# The free-pair assumption in the threshold expansion: Coulomb exchange in $\mu^+\mu^-$

## The loop and its regions

Take $\hbar=c=1$, metric $(+,-,-,-)$, $\varepsilon=2-d/2$ in $d$ dimensions, and total momentum $q=(Q,\mathbf 0)$. Two stable, noninteracting particles of mass $m$, created and annihilated at pointlike vertices, give the scalar loop

$$F=\int\frac{d^dk}{(k^2+q\cdot k-y)(k^2-q\cdot k-y)},\qquad y=m^2-\frac{q^2}{4},$$

with the prescription $y\to y-i0$. Begin below threshold, with $0<y<q^2/4$. Introducing a Feynman parameter gives

$$F=i\pi^{d/2}\,\Gamma(\varepsilon)\int_0^1dt\,\left(y+\frac{q^2t^2}{4}\right)^{-\varepsilon}.$$

Write $\int_0^1=\int_0^\infty-\int_1^\infty$ for $\varepsilon>1/2$ and continue analytically in $\varepsilon$. The first piece is a beta function and the second has a binomial expansion, so $F=F_p+F_h$ with

$$F_p=i\pi^{d/2}\,\Gamma(\varepsilon-\tfrac12)\sqrt{\frac{\pi}{q^2}}\;y^{1/2-\varepsilon},$$

$$F_h=i\pi^{d/2}\left(\frac{4}{q^2}\right)^{\varepsilon}\sum_{n=0}^\infty\frac{\Gamma(n+\varepsilon)}{n!\,(1-2\varepsilon-2n)}\left(-\frac{4y}{q^2}\right)^n.$$

Expanding in $y$ before integrating gives the same series, so $F_h$ is the hard region, $k\sim Q$. It is a Taylor series converging for $|4y/q^2|<1$, which leaves $F_p$ as the whole nonanalytic part at threshold.

In the soft region, $k\sim\sqrt y$, and the ultrasoft region, $k\sim y/Q$, one expands in $k^2$. Every term is then polynomial in the spatial momentum $\mathbf k$, so its integral is scaleless and vanishes.

> **Predict.** Integrate over $k_0$ first. Which factor produces $F_p$, and what motion does it describe?

## Where the assumption enters

With $A=\mathbf k^2+y$, the residues in $k_0$ give

$$F=\frac{i\pi}{2}\int\frac{d^{d-1}k}{A\sqrt{A+(Q/2)^2}}.$$

In the potential region, $\mathbf k^2\sim y\ll Q^2$, expand the root in $A/Q^2$. All terms after the first are polynomials in $\mathbf k$ and vanish. The first, $(i\pi/Q)\int d^{d-1}k/A$, equals $F_p$. At $\varepsilon=0$, with $\kappa=\sqrt y$,

$$F_p=\frac{8\pi^4 i}{Q}\,g_0,\qquad g_0=-\frac{\kappa}{4\pi}.$$

Here $g_0$ is the finite part at $r=0$ of $G_0(r)=e^{-\kappa r}/(4\pi r)$, the Green function of $A=-\nabla^2+y$.

Put $E=Q-2m$, so that $y=-mE-E^2/4$. To leading order in $E/m$,

$$A=m\left(\frac{\mathbf k^2}{m}-E\right).$$

The bracket is the Schrödinger operator for reduced mass $m/2$ with no potential. This is where the assumption of a **noninteracting pair** fixes the nonanalytic part.

> **Predict.** Give the particles opposite unit charges. Is the relative correction of order $\alpha$, the fine-structure constant, or of another order?

## The first correction

Keep the motion nonrelativistic and add the instantaneous Coulomb potential $-\alpha/r$. The pair extends over $r\sim1/\kappa$, so the ratio of potential energy $\alpha\kappa$ to kinetic energy $\kappa^2/m$ is $m\alpha/\kappa$. This parameter grows toward threshold.

The operator becomes $A-U$ with $U=m\alpha/r$, and its inverse expands as

$$(A-U)^{-1}=A^{-1}+A^{-1}UA^{-1}+\dots$$

In the second term the pair propagates from the origin to $\mathbf r$, interacts once, and returns.

> **Predict.** Count the powers of $r$ in that term. What function of $y$ results?

The two Green functions supply $r^{-2}$, the potential $r^{-1}$ and the measure $r^2dr$, so the result is a logarithm. Cut the integral off at a fixed $r_0$ with $\kappa r_0\ll1$:

$$g_1=\int_{r>r_0}d^3r\,\frac{m\alpha}{r}\,G_0(r)^2=\frac{m\alpha}{4\pi}\int_{r_0}^\infty\frac{dr}{r}\,e^{-2\kappa r}=-\frac{m\alpha}{4\pi}\left[\ln(2\kappa r_0)+\gamma_E+O(\kappa r_0)\right],$$

where $\gamma_E$ is Euler's constant. Replace $g_0$ by $g=g_0+g_1$ and drop the constants and the terms that vanish with $r_0$. The nonanalytic part becomes

$$\boxed{F_{\rm na}=-\frac{2\pi^3 i}{Q}\left[\sqrt y+\frac{m\alpha}{2}\ln(yr_0^2)\right].}$$

A change of $r_0$ adds a real constant to the bracket and leaves the coefficient of $\ln y$ unchanged. No Taylor series in $y$ can absorb this logarithm, so the square root is no longer the whole nonanalytic part.

> **Predict.** Continue above threshold. Does the imaginary part of $g$ depend on $r_0$, and does the attraction raise or lower it?

## Above threshold

Set $y=-p^2-i0$, where $p$ is each particle's momentum, and define $v=p/m$. Then $\sqrt y=-ip$ and $\ln y=\ln p^2-i\pi$, so the cutoff drops out:

$$\operatorname{Im}g=\frac{p}{4\pi}+\frac{m\alpha}{8}=\frac{p}{4\pi}(1+\delta),\qquad \boxed{\delta=\frac{\pi\alpha}{2v}.}$$

The series $F_h$ has no discontinuity across the cut. Hence $\delta$ is the relative increase of the loop's entire discontinuity, at first order in $\alpha$ and leading order in $v$.

To find what the first order omits, use the spectral representation, $\operatorname{Im}g=(p/4\pi)\,|\psi(0)|^2$, where $\psi$ is the scattering state with unit incident amplitude. For nonrelativistic motion in an attractive Coulomb potential, $|\psi(0)|^2$ is the Sommerfeld factor

$$S=\frac{2\delta}{1-e^{-2\delta}}=1+\delta+\frac{\delta^2}{3}+\dots$$

Its linear term confirms the calculation, and $S-1-\delta$ is the contribution of two or more Coulomb exchanges.

> **Predict.** At $v$ = 0.1, which is larger: $\delta$, or the hard expansion parameter $|4y/q^2|=v^2/(1+v^2)$?

## Size at the muon-pair threshold

Model the muons as stable point charges with an assumed round mass of 100 MeV, and use $1/\alpha$ = 137.04. The energies $E=2m(\sqrt{1+v^2}-1)$ belong to this model; the other columns do not depend on the mass.

| $v$ | $E$ (keV) | $v^2/(1+v^2)$ | $\delta$ | $S-1-\delta$ |
|---|---|---|---|---|
| 0.1 | 998 | 0.00990 | 0.115 | 0.00438 |
| 0.03 | 90.0 | 8.99 × 10⁻⁴ | 0.382 | 0.0482 |
| 0.01 | 10.0 | 1.00 × 10⁻⁴ | 1.15 | 0.404 |

At $v$ = 0.1, one exchange raises the discontinuity by 11.5%, which is 11.6 times the hard expansion parameter. Further exchanges add 0.438% of the free value.

The correction equals the free term at $v=\pi\alpha/2$ = 0.0115, which is 13.1 keV above threshold in the model. The premises of nonrelativistic motion and a single exchange therefore restrict the first-order formula to $\pi\alpha/2\ll v\ll1$.

The one-exchange result $1+\delta$ is compared with the full Sommerfeld factor $S$ in the figure, both giving the discontinuity relative to that of a free pair as a function of $v$, with $1/\alpha$ = 137.04. The curves merge and approach the free value for $v\gg\pi\alpha/2$, whereas at $v=\pi\alpha/2$ one exchange gives 2 and all exchanges give 2.31. Closer to threshold $S$ tends to $2\delta$, and the first order falls increasingly short.

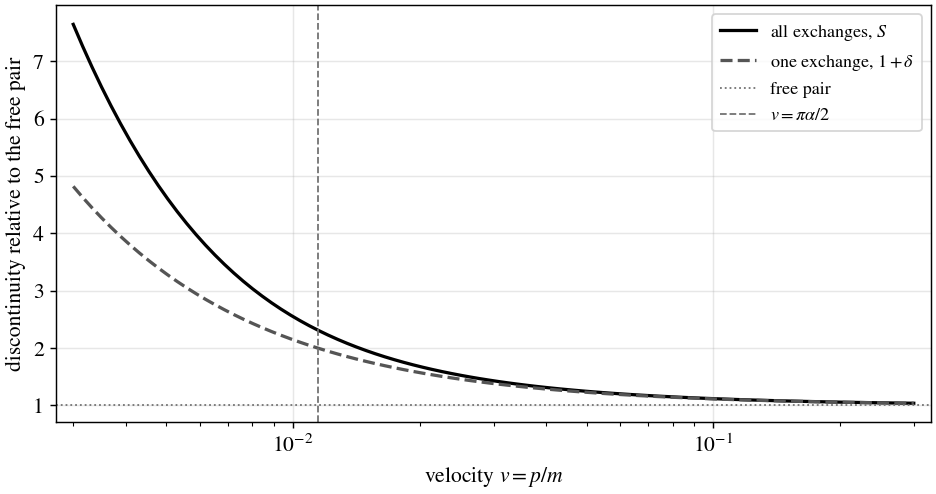

